\section*{The Abragam free-induction decay fixed by two moments}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item[P1.] $N$ identical spins $1/2$ of gyromagnetic ratio $\gamma$ occupy a rigid Bravais lattice with periodic boundary conditions, so all sites are equivalent. They couple to a static field $B_0$ along $z$ and to one another by the dipolar interaction. There is no other interaction.
\item[P2.] High field: the dipolar Hamiltonian is replaced by its secular part, the part that commutes with the Zeeman Hamiltonian.
\item[P3.] High temperature: the initial state is the Zeeman equilibrium state, taken to first order in $\epsilon=\hbar\gamma B_0/k_BT$.
\item[P4.] An instantaneous $\pi/2$ pulse at $t=0$ turns the magnetisation from $z$ to $x$. The signal is recorded in the frame rotating at the Larmor frequency.
\item[P5.] Trial form: the normalised free-induction decay (FID) $G(t)$ is represented by the Abragam function
\begin{equation}\label{trial}
G_A(t)=e^{-a^2t^2/2}\,\frac{\sin bt}{bt},\qquad a\ge0,\quad b\ge0,
\end{equation}
with $a$ and $b$ chosen so that $G_A$ and $G$ have the same second and fourth moments. At $bt=0$ the last factor is $1$.
\end{itemize}

Units are SI. The offset $\omega$ from the Larmor frequency, the parameters $a$ and $b$, and the Hamiltonian $\mathcal H$ (energy divided by $\hbar$) are angular frequencies. The line $f$ and its moments $M_n$ are defined by
\begin{equation}\label{fourier}
G(t)=\int_{-\infty}^{\infty} f(\omega)\,e^{i\omega t}\,d\omega,\qquad
M_n=\int_{-\infty}^{\infty}\omega^n f(\omega)\,d\omega .
\end{equation}
Since $G(0)=1$, the line has unit area in $\omega$.

The Pauli matrices of spin $j$ are $\boldsymbol\sigma_j=(X_j,Y_j,Z_j)$, and $X=\sum_jX_j$; likewise $Y$ and $Z$. On one site,
\begin{equation}\label{pauli}
i[X_j,Y_j]=-2Z_j,\qquad i[Y_j,Z_j]=-2X_j,\qquad i[Z_j,X_j]=-2Y_j .
\end{equation}
For Hermitian operators define $(A,B)=2^{-N}\,\mathrm{Tr}(AB)$. Pauli matrices are traceless and square to $1$, so distinct products of them, with at most one factor per site, are orthonormal. In particular $(X,X)=N$.

\subsection*{2. Secular Hamiltonian}

Two spins at distance $r_{jk}$ along the unit vector $\hat{\mathbf r}$ have the dipolar energy
\begin{equation}
\frac{\mu_0}{4\pi}\,\frac{\gamma^2\hbar^2}{4r_{jk}^3}
\left[\boldsymbol\sigma_j\cdot\boldsymbol\sigma_k
-3(\boldsymbol\sigma_j\cdot\hat{\mathbf r})(\boldsymbol\sigma_k\cdot\hat{\mathbf r})\right].
\end{equation}
The secular part is the average over spin rotations about $z$. With $\theta_{jk}$ the angle between $\hat{\mathbf r}$ and the field, this average replaces $(\boldsymbol\sigma_j\cdot\hat{\mathbf r})(\boldsymbol\sigma_k\cdot\hat{\mathbf r})$ by $\cos^2\theta_{jk}\,Z_jZ_k+\frac12\sin^2\theta_{jk}\,(X_jX_k+Y_jY_k)$. In the rotating frame the Zeeman term drops out, leaving $\mathcal H=\sum_{j<k}\mathcal H_{jk}$ with
\begin{equation}\label{ham}
\mathcal H_{jk}=\frac{c_{jk}}{6}\,(2Z_jZ_k-X_jX_k-Y_jY_k)
=\frac{c_{jk}}{2}\,Z_jZ_k-\frac{c_{jk}}{6}\,\boldsymbol\sigma_j\cdot\boldsymbol\sigma_k ,
\end{equation}
\begin{equation}\label{coupling}
c_{jk}=\frac34\,\frac{\mu_0}{4\pi}\,\frac{\gamma^2\hbar}{r_{jk}^3}\,(1-3\cos^2\theta_{jk}),\qquad c_{jj}=0 .
\end{equation}

\subsection*{3. Signal and moments}

By P3 and P4 the state just after the pulse is $2^{-N}(1+\epsilon X/2)$. Define $\mathcal LA=i[\mathcal H,A]$, so that $X(t)=e^{i\mathcal Ht}Xe^{-i\mathcal Ht}=e^{\mathcal Lt}X$. The expectation value of $X$ is $(\epsilon/2)(X,X(t))$. That of $Y$ vanishes, because a rotation by $\pi$ about $x$ leaves $\mathcal H$ and the state unchanged and reverses $Y$. In the eigenbasis of $\mathcal H$, with eigenvalues $\Omega_\alpha$, the normalised signal is
\begin{equation}
G(t)=\frac{(X,e^{\mathcal Lt}X)}{N}
=\frac{1}{2^NN}\sum_{\alpha,\beta}|X_{\alpha\beta}|^2\,e^{i(\Omega_\alpha-\Omega_\beta)t}.
\end{equation}
It depends neither on $T$ nor on the magnitude of $B_0$. The weights $|X_{\alpha\beta}|^2$ are non-negative and symmetric in $\alpha$ and $\beta$. Hence $f$ is non-negative and even, the odd moments vanish, and \eqref{fourier} expands as
\begin{equation}\label{series}
G(t)=1-M_2\frac{t^2}{2!}+M_4\frac{t^4}{4!}-M_6\frac{t^6}{6!}+\dots
\end{equation}
Cyclic invariance of the trace gives $(A,\mathcal LB)=-(\mathcal LA,B)$. Moving half of the factors $\mathcal L$ to the left in each derivative of $G$ at $t=0$,
\begin{equation}\label{norms}
M_2=\frac{(\mathcal LX,\mathcal LX)}{N},\qquad
M_4=\frac{(\mathcal L^2X,\mathcal L^2X)}{N}.
\end{equation}
Two commutators therefore give both moments, with no diagonalisation.

\subsection*{4. The two moments as lattice sums}

Define, for any site $j$,
\begin{equation}\label{sums}
S_2=\sum_kc_{jk}^2,\qquad S_4=\sum_kc_{jk}^4,\qquad
S_\Delta=\sum_{k,l}c_{jk}^2\,c_{jl}\,c_{kl}.
\end{equation}
By P1 these do not depend on $j$. The double sum runs over ordered pairs.

\paragraph{First commutator.} The operator $(1+\boldsymbol\sigma_j\cdot\boldsymbol\sigma_k)/2$ exchanges spins $j$ and $k$. The scalar term of \eqref{ham} thus commutes with every operator symmetric in $j$ and $k$, including $X$. The $Z_jZ_k$ term and \eqref{pauli} give
\begin{equation}\label{first}
\mathcal LX=-\sum_{j<k}c_{jk}\,(Y_jZ_k+Z_jY_k)=-\sum_{j\ne k}c_{jk}\,Y_jZ_k .
\end{equation}
The products $Y_jZ_k$ are orthonormal, so
\begin{equation}\label{m2}
M_2=S_2 .
\end{equation}

\paragraph{Second commutator.} A term of \eqref{first} on the pair $j,k$ is acted on by $\mathcal H_{jk}$ and by the couplings of $j$ or $k$ to a third spin $l$. For the pair itself the scalar term again drops out:
\begin{equation}
i[\mathcal H_{jk},\,Y_jZ_k+Z_jY_k]=c_{jk}\,(X_j+X_k).
\end{equation}
For a third spin,
\begin{equation}
i[\mathcal H_{jl},Y_j]=\frac{c_{jl}}{3}\,(2X_jZ_l+Z_jX_l),\qquad
i[\mathcal H_{kl},Z_k]=\frac{c_{kl}}{3}\,(X_kY_l-Y_kX_l).
\end{equation}
Insert these in \eqref{first}, with a prime marking distinct indices:
\begin{equation}
\begin{split}
\mathcal L^2X=-S_2X-\frac13{\sum_{j,k,l}}'c_{jk}\big[&c_{jl}\,(2X_jZ_kZ_l+Z_jZ_kX_l)\\
&+c_{kl}\,(Y_jX_kY_l-Y_jY_kX_l)\big].
\end{split}
\end{equation}
Relabel so that the factor $X$ sits on site $j$, and add the two orders of the other two sites. With $u=c_{jk}$, $v=c_{jl}$ and $w=c_{kl}$,
\begin{equation}\label{second}
\mathcal L^2X=-S_2X-\frac13\sum_j{\sum_{k<l}}'\left(P\,X_jZ_kZ_l+Q\,X_jY_kY_l\right),
\end{equation}
\begin{equation}
P=4uv+w(u+v),\qquad Q=2uv-w(u+v).
\end{equation}

\paragraph{Norm.} The products in \eqref{second} are orthonormal. The one-spin part contributes $NS_2^2$ to the squared norm. Each triangle of sites contributes $(P^2+Q^2)/9$ for each choice of the vertex that carries $X$, where
\begin{equation}
P^2+Q^2=20u^2v^2+2w^2(u^2+v^2)+4uvw(u+v+w).
\end{equation}
Adding the three choices, one triangle gives
\begin{equation}
\frac83\,(u^2v^2+v^2w^2+w^2u^2)+\frac43\,uvw\,(u+v+w).
\end{equation}
Summed over triangles, the first bracket counts once each pair of bonds with a common vertex and yields $N(S_2^2-S_4)/2$. The product $uvw(u+v+w)$ yields $NS_\Delta/2$, because ordered sums count the squared bond in both directions. Then \eqref{norms} gives Van Vleck's fourth moment for spin $1/2$:
\begin{equation}\label{m4}
M_4=S_2^2+\frac43\,(S_2^2-S_4)+\frac23\,S_\Delta
=\frac73\,S_2^2-\frac43\,S_4+\frac23\,S_\Delta .
\end{equation}

\subsection*{5. Fixing the two parameters}

The two factors of \eqref{trial} have the expansions
\begin{equation}
\begin{split}
e^{-a^2t^2/2}&=1-\frac{a^2t^2}{2}+\frac{a^4t^4}{8}-\frac{a^6t^6}{48}+\dots,\\
\frac{\sin bt}{bt}&=1-\frac{b^2t^2}{3!}+\frac{b^4t^4}{5!}-\frac{b^6t^6}{7!}+\dots
\end{split}
\end{equation}
Their product is
\begin{equation}
G_A(t)=1-\left(\frac{a^2}{2}+\frac{b^2}{6}\right)t^2
+\left(\frac{a^4}{8}+\frac{a^2b^2}{12}+\frac{b^4}{120}\right)t^4-\dots
\end{equation}
Comparison with \eqref{series}, as P5 requires, gives
\begin{equation}\label{match}
M_2=a^2+\frac{b^2}{3},\qquad M_4=3a^4+2a^2b^2+\frac{b^4}{5}.
\end{equation}
The first relation implies $3M_2^2=3a^4+2a^2b^2+b^4/3$. Subtracting the second removes $a$ and leaves $3M_2^2-M_4=2b^4/15$. With the moment ratio $\kappa=M_4/M_2^2$,
\begin{equation}\label{ab}
\boxed{\;b^4=\frac{15}{2}\,(3M_2^2-M_4),\qquad
a^2=M_2-\frac{b^2}{3}=M_2\left[1-\sqrt{\frac{5(3-\kappa)}{6}}\,\right]\;}
\end{equation}
For a single crystal, \eqref{m2} and \eqref{m4} turn the first of these into $b^4=5\,(S_2^2+2S_4-S_\Delta)$.

\paragraph{Existence and uniqueness.} Take $M_2>0$. A real $b$ requires $\kappa\le3$. A real $a$ requires $b^4\le9M_2^2$, that is $3-\kappa\le6/5$. Hence P5 can be met for
\begin{equation}\label{range}
\frac95\le\kappa\le3
\end{equation}
and for no other $\kappa$. In this range \eqref{ab} solves \eqref{match}, and the non-negative roots are unique. The second moment sets the time scale, and $\kappa$ sets the ratio $a/b$.

At $\kappa=3$, $b=0$ and $G_A$ is a Gaussian with $a^2=M_2$. At $\kappa=9/5$, $a=0$ and $G_A=\sin(bt)/bt$ with $b^2=3M_2$. Condition \eqref{range} does not follow from P1--P4: two spins with coupling $c$ have $S_2=c^2$, $S_4=c^4$ and $S_\Delta=0$, so $\kappa=1$. It must be checked for each system.

\subsection*{6. The line}

Take $a>0$ and $b>0$. Each factor of \eqref{trial} is the transform of a distribution of unit area:
\begin{equation}
e^{-a^2t^2/2}=\int_{-\infty}^{\infty}g(\omega)\,e^{i\omega t}\,d\omega,\qquad
g(\omega)=\frac{e^{-\omega^2/2a^2}}{a\sqrt{2\pi}},
\end{equation}
\begin{equation}
\frac{\sin bt}{bt}=\frac{1}{2b}\int_{-b}^{b}e^{i\nu t}\,d\nu .
\end{equation}
By the convolution theorem the line of $G_A$ is a rectangle of half-width $b$ convolved with a Gaussian of standard deviation $a$:
\begin{equation}\label{conv}
f_A(\omega)=\frac{1}{2b}\int_{-b}^{b}g(\omega-\nu)\,d\nu .
\end{equation}
Substitute $s=(\omega-\nu)/(a\sqrt2)$ and use $\mathrm{erf}\,x=(2/\sqrt\pi)\int_0^xe^{-s^2}ds$:
\begin{equation}\label{line}
\boxed{\;f_A(\omega)=\frac{1}{4b}\left[\mathrm{erf}\,\frac{\omega+b}{a\sqrt2}
-\mathrm{erf}\,\frac{\omega-b}{a\sqrt2}\right]\;}
\end{equation}
By \eqref{conv} this line is positive, even and of unit area. Its slope is
\begin{equation}
f_A'(\omega)=\frac{g(\omega+b)-g(\omega-b)}{2b}
=-\frac{e^{-(\omega^2+b^2)/2a^2}}{ab\sqrt{2\pi}}\,\sinh\frac{\omega b}{a^2},
\end{equation}
which is negative for $\omega>0$. The line therefore has a single maximum, $f_A(0)=\mathrm{erf}[b/(a\sqrt2)]/2b$. Its half-width at half height $\omega_h$ is the unique positive root of
\begin{equation}\label{half}
\mathrm{erf}\,\frac{\omega_h+b}{a\sqrt2}-\mathrm{erf}\,\frac{\omega_h-b}{a\sqrt2}
=\mathrm{erf}\,\frac{b}{a\sqrt2}.
\end{equation}
At $\omega_h=b$ the left side would be $\mathrm{erf}(\sqrt2\,b/a)$, which exceeds the right side. Hence $\omega_h>b$.

\subsection*{7. Zeros and first minimum}

The Gaussian factor is positive, so for $b>0$ the zeros of $G_A$ at positive times are those of $\sin bt$:
\begin{equation}\label{zeros}
\boxed{\;t_n=\frac{n\pi}{b}=\frac{n\pi}{\sqrt{M_2}}\left[\frac{2}{15\,(3-\kappa)}\right]^{1/4},
\qquad n=1,2,\dots\;}
\end{equation}
They are equally spaced, and $G_A$ changes sign at each. At fixed $M_2$, the first zero rises from $\pi/\sqrt{3M_2}$ at $\kappa=9/5$ and diverges as $\kappa\to3$.

Extrema satisfy $d\ln|G_A|/dt=-a^2t+b\cot bt-1/t=0$. With $x=bt$,
\begin{equation}\label{min}
x\cot x=1+\frac{a^2}{b^2}\,x^2 .
\end{equation}
On $\pi<x<2\pi$ the left side falls monotonically from $+\infty$ to $-\infty$, while the right side is positive and rises. There is thus one root, and it lies below $3\pi/2$. It is the first minimum of $G_A$.

\subsection*{8. What the two moments determine}

By construction $G_A$ and $G$ agree through order $t^4$. The $t^6$ term of the product in Section 5 gives the sixth moment of the trial function:
\begin{equation}
M_6^A=15a^6+15a^4b^2+3a^2b^4+\frac{b^6}{7}.
\end{equation}
No parameter is left to match it, so
\begin{equation}
G(t)-G_A(t)=-(M_6-M_6^A)\,\frac{t^6}{6!}+O(t^8).
\end{equation}
A bound valid at every $t$ follows from $1-x^2/2\le\cos x\le1-x^2/2+x^4/24$. Put $x=\omega t$ and integrate against $f$ and against $f_A$. Both are non-negative and have the same $M_2$ and $M_4$, so $G$ and $G_A$ lie between the same two polynomials:
\begin{equation}
|G(t)-G_A(t)|\le\frac{M_4t^4}{24}.
\end{equation}

The zeros \eqref{zeros} rest on P5 as well as on the moments. To see this, take three sharp lines: weight $1-1/\kappa$ at $\omega=0$ and weight $1/2\kappa$ at each of $\omega=\pm\sqrt{\kappa M_2}$. This spectrum has the same $M_2$ and $M_4$, and its FID is
\begin{equation}
1-\frac1\kappa+\frac1\kappa\cos\left(\sqrt{\kappa M_2}\,t\right)\ge1-\frac2\kappa .
\end{equation}
For $\kappa>2$ it has no zero.

\subsection*{9. Powder}

Add the premise that the sample consists of independent crystallites, each obeying P1--P4, with uniformly distributed orientations. Let $\langle\cdots\rangle$ be the average over the unit vector $\mathbf e$ of the field in the crystal frame. The powder FID is $\langle G\rangle$. Since \eqref{series} is linear in the moments, its moments are $\langle M_2\rangle$ and $\langle M_4\rangle$. Apply P5 to $\langle G\rangle$. Sections 5--8 then hold with these averages and with
\begin{equation}\label{powder}
\kappa_p=\frac{\langle M_4\rangle}{\langle M_2\rangle^2}=\kappa_w\,(1+\eta),\qquad
\kappa_w=\frac{\langle\kappa M_2^2\rangle}{\langle M_2^2\rangle},\qquad
\eta=\frac{\langle M_2^2\rangle}{\langle M_2\rangle^2}-1 .
\end{equation}
Here $\kappa_w$ is a weighted mean of the single-crystal ratios, and $\eta\ge0$ is the relative variance of $M_2$. A spread of $M_2$ over orientations thus raises $\kappa_p$ above $\kappa_w$.

From $\langle(1-3\cos^2\theta)^2\rangle=1-2+9/5=4/5$ and \eqref{coupling},
\begin{equation}\label{m2powder}
\langle M_2\rangle=\frac{9}{20}\left(\frac{\mu_0\gamma^2\hbar}{4\pi}\right)^2\sum_{k\ne j}\frac{1}{r_{jk}^6}.
\end{equation}

\paragraph{Cubic lattice.} Each $c_{jk}$ is quadratic in $\mathbf e$, so $M_2$, $M_2^2$ and $M_4$ are polynomials of degree at most $8$ in its components. Cubic symmetry makes them symmetric polynomials of degree at most $4$ in $e_x^2$, $e_y^2$ and $e_z^2$. By the fundamental theorem on symmetric polynomials and $e_x^2+e_y^2+e_z^2=1$, each is a linear combination of $1$, $p$, $q$ and $p^2$, where
\begin{equation}
p=e_x^2e_y^2+e_y^2e_z^2+e_z^2e_x^2,\qquad q=e_x^2e_y^2e_z^2 .
\end{equation}
The sphere averages
\begin{equation}
\langle e_x^{2k}e_y^{2l}e_z^{2m}\rangle=\frac{(2k-1)!!\,(2l-1)!!\,(2m-1)!!}{(2k+2l+2m+1)!!},\qquad(-1)!!=1,
\end{equation}
give $\langle p\rangle=1/5$, $\langle q\rangle=1/105$ and $\langle p^2\rangle=1/21$.

Choose three directions: $\mathbf e_1=(1,0,0)$, $\mathbf e_2=(1,1,1)/\sqrt3$, and $\mathbf e_3=(\cos\varphi,\sin\varphi,0)$ with $\cos2\varphi=1/\sqrt3$. They have $(p,q)=(0,0)$, $(1/3,1/27)$ and $(1/6,0)$. Seek weights that reproduce the sphere averages. The average of $q$ fixes the second weight as $9/35$, that of $p$ fixes the third as $24/35$, and normalisation fixes the first as $2/35$. These weights give $1/35+2/105=1/21$ for $p^2$, as required. For each of the three polynomials $\Phi=M_2$, $M_2^2$, $M_4$, therefore,
\begin{equation}\label{rule}
\langle\Phi\rangle=\frac{2\,\Phi(\mathbf e_1)+9\,\Phi(\mathbf e_2)+24\,\Phi(\mathbf e_3)}{35}.
\end{equation}

\subsection*{10. Illustration: a model for $^{19}$F in SrF$_2$ powder}

Assume that the fluorine nuclei are spins $1/2$ on a rigid simple cubic lattice, with an assumed spacing $d=0.29$~nm and an assumed $\gamma/2\pi=40$~MHz/T. Assume no other magnetic species. Assume also that \eqref{coupling} holds for the first three neighbour shells and that more distant couplings are zero. The shells hold $6$, $12$ and $8$ sites at distances $d$, $\sqrt2\,d$ and $\sqrt3\,d$. This cut-off preserves site equivalence and cubic symmetry. All numbers below belong to this model.

The frequency scale is
\begin{equation}
\omega_d=\frac{\mu_0\gamma^2\hbar}{4\pi d^3}=27.3\ \mathrm{ms}^{-1}.
\end{equation}
Evaluate the finite sums \eqref{sums} for the three directions, with the cut-off applied to all three bonds in $S_\Delta$, and use \eqref{m2} and \eqref{m4}:

\begin{center}
\begin{tabular}{cccccc}
Field & $M_2/\omega_d^2$ & $S_4/\omega_d^4$ & $S_\Delta/\omega_d^4$ & $M_4/\omega_d^4$ & $\kappa$\\
\hline
$\mathbf e_1$ & 7.172 & 11.41 & 0 & 104.8 & 2.04\\
$\mathbf e_2$ & 1.066 & 0.0737 & 0 & 2.553 & 2.25\\
$\mathbf e_3$ & 4.119 & 2.944 & -0.096 & 35.60 & 2.10
\end{tabular}
\end{center}

Rule \eqref{rule} gives
\begin{equation}
\langle M_2\rangle=3.508\,\omega_d^2,\qquad
\langle M_4\rangle=31.05\,\omega_d^4,\qquad
\kappa_p=2.523.
\end{equation}
The first value equals the result of \eqref{m2powder}, namely $\frac{9}{20}\left(6+\frac{12}{8}+\frac{8}{27}\right)\omega_d^2$. The root-mean-square width is $\sqrt{\langle M_2\rangle}/2\pi=8.14$~kHz. In \eqref{powder}, $\kappa_w=2.09$ and $\eta=0.208$. The powder ratio exceeds all three single-crystal ratios and lies inside the range \eqref{range}, so \eqref{ab} applies:
\begin{equation}
a=31.1\ \mathrm{ms}^{-1},\qquad b=70.4\ \mathrm{ms}^{-1}.
\end{equation}

The line \eqref{line} is a rectangle of half-width $b/2\pi=11.2$~kHz convolved with a Gaussian of standard deviation $a/2\pi=4.95$~kHz. By \eqref{half} its full width at half height is $2\omega_h/2\pi=22.7$~kHz. This exceeds the full width $\sqrt{8\ln2\,\langle M_2\rangle}/2\pi=19.2$~kHz of a Gaussian with the same second moment.

By \eqref{zeros} the first three zeros of the model's Abragam function fall at 44.7, 89.3 and 134~$\mu$s. By \eqref{min} its first minimum lies at $t=55.7$~$\mu$s, where $G_A=-0.040$.

The model's Abragam function dips only slightly below zero between $t_1$ and $t_2$, whereas the limit $\kappa=9/5$ crosses zero earlier and keeps oscillating, and the Gaussian limit $\kappa=3$ never changes sign. The figure shows $G_A(t)$ for $\kappa_p=2.523$ and for these two ends of the range \eqref{range}, all at the same root-mean-square width $\sqrt{\langle M_2\rangle}/2\pi=8.14$~kHz. The three curves therefore agree through order $t^2$ and separate because their fourth moments differ.

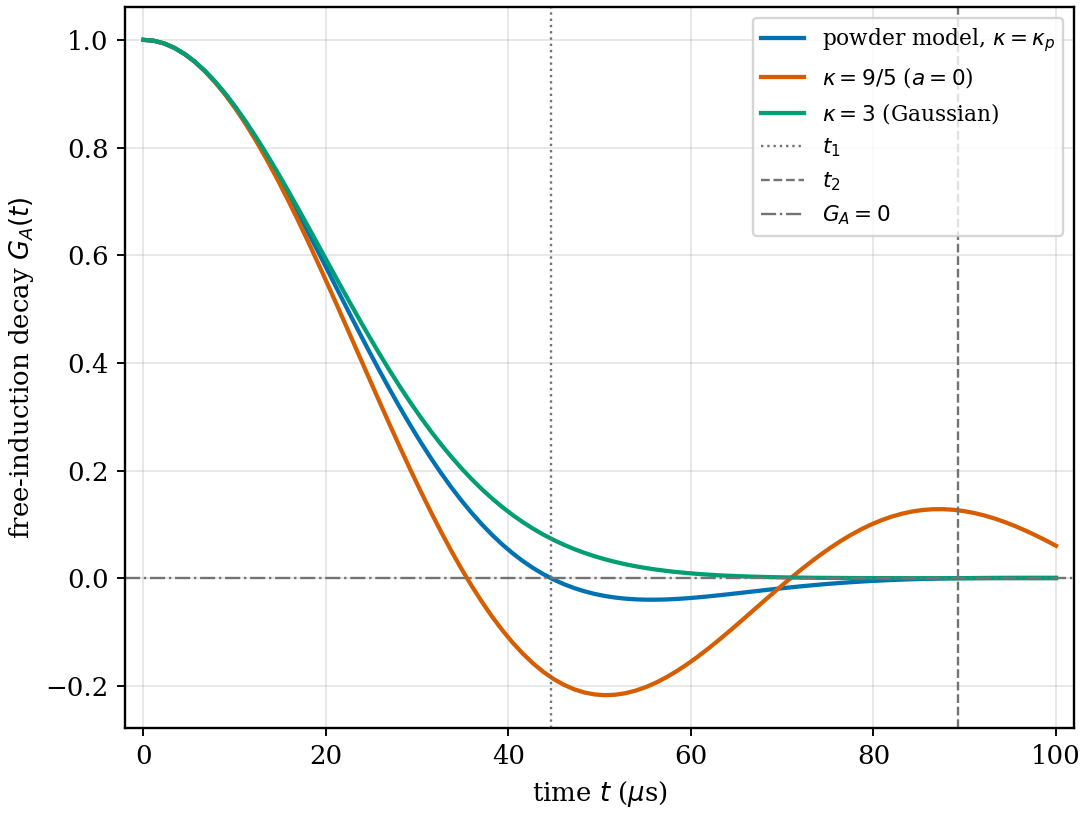

